\section*{Optimum superjunction under a fixed fractional imbalance}

\subsection*{Statement}

A superjunction drift region of length $L$ consists of alternating $n$ and $p$ pillars, each of width $w$. The conducting pillars have doping $N$. The compensating pillars have doping $N(1-2s\delta)$, where $0<\delta\le 1/2$ and $s=\pm1$ is the sign of the imbalance. The net doping averaged over a cell of width $2w$ then has magnitude $\delta N$.

Let $V$ be the blocking voltage, $\varepsilon$ the absolute permittivity, $q$ the elementary charge and $\mu$ the mobility in the conducting pillars. The vertical direction is that of the current. $E_c$ denotes the peak of the cell-averaged vertical field at the voltage $V$. For given $V$, $E_c$ and $\delta$, the least specific resistance of the drift region is
\begin{equation}
R_{\min}=\frac{27\,\delta V^2}{4\mu\varepsilon E_c^3},
\label{eq:result}
\end{equation}
and it is reached at
\begin{equation}
L_0=\frac{3}{2E_c}V,\qquad N_0=\frac{4\varepsilon E_c^2}{9q\delta V}.
\label{eq:design}
\end{equation}

The premises are as follows.
\begin{itemize}
\item In the blocking state the region is fully depleted, all dopants are ionised, and the averaged vertical field does not change sign.
\item In the conducting state the carrier density equals $N$ over the full width of each conducting pillar, and $\mu$ does not depend on $N$.
\item The two end planes are equipotentials, and the pillar pattern is periodic.
\item The lateral field stays within its own limit $E_\ell$, which bounds the pillar width as Problem 4 shows.
\end{itemize}

\subsection*{Problem 1: the blocking voltage}

Show that both signs of the imbalance give
\begin{equation}
V=E_cL-\frac{q\delta N L^2}{2\varepsilon}.
\label{eq:voltage}
\end{equation}

\textbf{Solution.} Let $x$ run across the pillars and $y$ along the vertical field, from $0$ to $L$. Take $n$ pillars as the conducting ones; exchanging $n$ and $p$ reverses the sign of the charge and leaves the argument unchanged. The mean charge density is
\begin{equation}
\bar\rho=\frac{qN-qN(1-2s\delta)}{2}=s\,q\delta N .
\label{eq:charge}
\end{equation}
Average Gauss's law, $\partial E_x/\partial x+\partial E_y/\partial y=\rho/\varepsilon$, over one period in $x$. The first term integrates to zero by periodicity, which leaves
\begin{equation}
\frac{d\bar E}{dy}=\frac{s\,q\delta N}{\varepsilon}.
\end{equation}
The averaged field is therefore linear. Its peak lies at $y=L$ for $s=+1$ and at $y=0$ for $s=-1$. If $z$ is the distance from the peak, both cases read
\begin{equation}
\bar E(z)=E_c-\frac{q\delta N}{\varepsilon}z .
\label{eq:profile}
\end{equation}
Since the end planes are equipotentials, $\int_0^L E_y\,dy=V$ at every $x$. The average over $x$ has the same integral, and integrating \eqref{eq:profile} from $0$ to $L$ gives \eqref{eq:voltage}.

\subsection*{Problem 2: resistance as a function of length}

Show that, at fixed $V$, $E_c$ and $\delta$,
\begin{equation}
R(L)=\frac{\delta L^3}{\mu\varepsilon\,(E_cL-V)},\qquad \frac{1}{E_c}V<L\le\frac{2}{E_c}V.
\label{eq:RL}
\end{equation}

\textbf{Solution.} A cell of width $2w$ contains one conducting pillar of width $w$ and conductivity $q\mu N$. Resistance times cell area is therefore
\begin{equation}
R=\frac{L}{q\mu N}\,\frac{2w}{w}=\frac{2L}{q\mu N}.
\label{eq:R}
\end{equation}
Equation \eqref{eq:voltage} fixes the doping that belongs to a length $L$:
\begin{equation}
N(L)=\frac{2\varepsilon\,(E_cL-V)}{q\delta L^2}.
\label{eq:NL}
\end{equation}
Inserting this in \eqref{eq:R} gives \eqref{eq:RL}. A positive doping requires $L>V/E_c$. The field at the end opposite the peak is
\begin{equation}
\bar E(L)=E_c-\frac{q\delta N(L)\,L}{\varepsilon}=\frac{2}{L}V-E_c ,
\label{eq:end}
\end{equation}
and the premise that it is not negative requires $L\le (2/E_c)V$.

\subsection*{Problem 3: the minimum}

Show that \eqref{eq:RL} has its least value at $L_0$, and derive \eqref{eq:result} and \eqref{eq:design}.

\textbf{Solution.} Write $L=\dfrac{3\lambda}{2E_c}V$ with $2/3<\lambda\le 4/3$. Then $E_cL-V=V(3\lambda-2)/2$, and
\begin{equation}
R=\frac{27\,\delta V^2}{4\mu\varepsilon E_c^3}\;\frac{\lambda^3}{3\lambda-2}.
\label{eq:lambda}
\end{equation}
The last factor exceeds one by
\begin{equation}
\frac{\lambda^3}{3\lambda-2}-1=\frac{(\lambda-1)^2(\lambda+2)}{3\lambda-2}.
\end{equation}
On the permitted interval this is positive except at $\lambda=1$, where it vanishes. Hence $\lambda=1$ is the minimum over the whole interval. It gives the length $L_0$ of \eqref{eq:design} and the resistance \eqref{eq:result}. Setting $L=L_0$ in \eqref{eq:NL} gives
\begin{equation}
N_0=\frac{2\varepsilon\,(V/2)}{q\delta}\,\frac{4E_c^2}{9V^2}=\frac{4\varepsilon E_c^2}{9q\delta V}.
\end{equation}
By \eqref{eq:end} the field at the far end is $E_c/3$, so the averaged field keeps its sign.

\subsection*{Problem 4: the lateral dose limit}

Let the lateral field be independent of $y$ in the interior of the region, and let its magnitude be limited to $E_\ell$ for both signs of the imbalance. Show that the optimum is admissible if
\begin{equation}
w\le w_{\max}=\frac{9\,\delta V E_\ell}{2(1+\delta)E_c^2}.
\label{eq:wmax}
\end{equation}
For a given $w$, find the smallest $\delta$ at which it is admissible.

\textbf{Solution.} The field is curl-free, so $\partial E_y/\partial x=\partial E_x/\partial y=0$. Thus $E_y$ equals its average $\bar E(y)$, and Gauss's law leaves $\varepsilon\,dE_x/dx=\rho-\bar\rho$. In a conducting pillar,
\begin{equation}
\rho-\bar\rho=qN(1-s\delta),
\end{equation}
and in a compensating pillar it is the negative of this. By mirror symmetry $E_x$ vanishes at the middle of each pillar. Integrating over the half width $w/2$ gives the magnitude at the junction,
\begin{equation}
|E_x|=\frac{qN(1-s\delta)\,w}{2\varepsilon}.
\label{eq:lat}
\end{equation}
The larger value belongs to $s=-1$, so the dose must satisfy
\begin{equation}
Nw\le\frac{2\varepsilon E_\ell}{q(1+\delta)}.
\end{equation}
With $N=N_0$ this becomes \eqref{eq:wmax}. Solved for the imbalance, it reads
\begin{equation}
\delta\ge\delta_{\min}=\frac{\kappa}{1-\kappa},\qquad \kappa=\frac{2wE_c^2}{9VE_\ell},
\label{eq:dmin}
\end{equation}
where $\kappa\le1/3$ keeps $\delta_{\min}$ within the range $\delta\le1/2$. Below $\delta_{\min}$ the doping $N_0$, which grows as $1/\delta$, exceeds the dose limit. The fall of \eqref{eq:result} to zero with $\delta$ is therefore out of reach at a fixed pillar width.

\subsection*{Problem 5: comparison with a single doped layer}

A uniformly doped layer has the same $V$, $E_c$, $\varepsilon$ and $\mu$, is fully depleted at $V$, and conducts over its whole area. Show that its least specific resistance is $R_{\min}/(2\delta)$.

\textbf{Solution.} Let the layer have doping $N_1$. Its voltage follows from \eqref{eq:voltage} with $\delta N$ replaced by $N_1$, and its specific resistance is $R_1=L/(q\mu N_1)$. At equal length the voltage condition gives $N_1=\delta N$. Comparison with \eqref{eq:R} yields
\begin{equation}
R_1(L)=\frac{L}{q\mu\delta N}=\frac{R(L)}{2\delta}.
\end{equation}
The ratio does not depend on $L$, so both structures have the same optimum length, and
\begin{equation}
R_{1,\min}=\frac{27V^2}{8\mu\varepsilon E_c^3}.
\label{eq:single}
\end{equation}
Under these premises the superjunction has the lower resistance for $\delta<1/2$. At $\delta=1/2$ the two are equal.

\subsection*{Problem 6: a diamond drift region}

Design a model drift region with the permittivity of diamond for $V=$ 10000 V and $\delta=$ 0.1 at 300 K. The relative permittivity is 5.7 (compiled value, Ioffe Institute). The assumed parameters are a vertical field limit $E_c$ of 0.8 V/nm, a lateral limit $E_\ell$ of 0.4 V/nm and a mobility $\mu$ of 1000 cm$^2$/(V\,s). The pillar width is given as 2000 nm. Find the optimum, and check the dose limit.

\textbf{Solution.} Equations \eqref{eq:design} and \eqref{eq:result} give

\begin{center}
\begin{tabular}{ll}
Length $L_0$ & 18.8 $\mu$m\\
Pillar doping $N_0$ & 8.96 × 10¹⁶ cm$^{-3}$\\
Averaged net doping $\delta N_0$ & 8.96 × 10¹⁵ cm$^{-3}$\\
Specific resistance $R_{\min}$ & 0.261 m$\Omega$\,cm$^2$
\end{tabular}
\end{center}

The bound \eqref{eq:wmax} is $w_{\max}=$ 2.56 $\mu$m, which exceeds the given width. The larger lateral field from \eqref{eq:lat}, with $s=-1$, is 0.313 V/nm and lies below $E_\ell$. The dose limit is therefore not binding.

At this pillar width \eqref{eq:dmin} gives $\delta_{\min}=$ 0.0766. Tighter control of the imbalance lowers the optimum resistance in proportion to $\delta$ down to this value, provided the doping is raised as $1/\delta$.

A single doped layer with the same parameters has, by \eqref{eq:single}, a least specific resistance of 1.31 m$\Omega$\,cm$^2$. The superjunction lowers it by the factor $1/(2\delta)=$ 5.0. The resistances, the doping and the lengths are results of the model with the assumed field limits and mobility.

The superjunction has a lower specific resistance than the single doped layer at every length plotted, by the same factor of 5.0. The curves show $R(L)$ and $R_1(L)$ for the permittivity of diamond, with $V=$ 10000 V, $E_c=$ 0.8 V/nm and $\mu=$ 1000 cm$^2$/(V\,s) held fixed, and $\delta=$ 0.1 in the superjunction; the doping follows from the voltage condition at each length. Both have their minimum at $L_0$ and rise more steeply towards shorter lengths than towards longer ones.

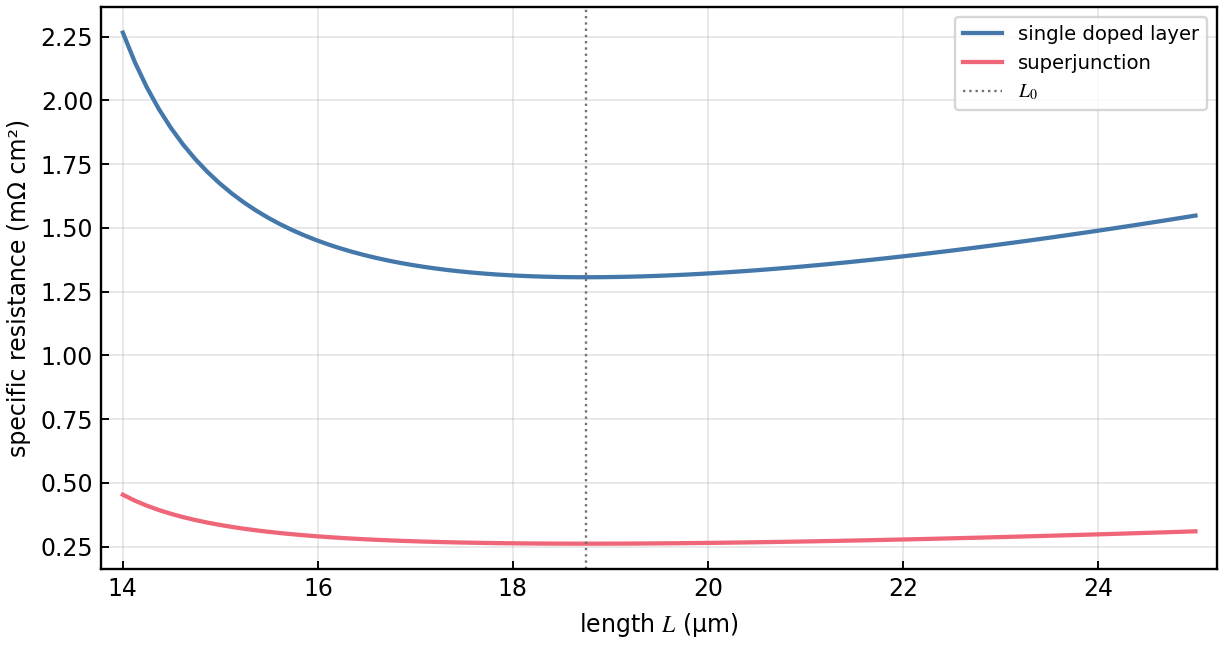

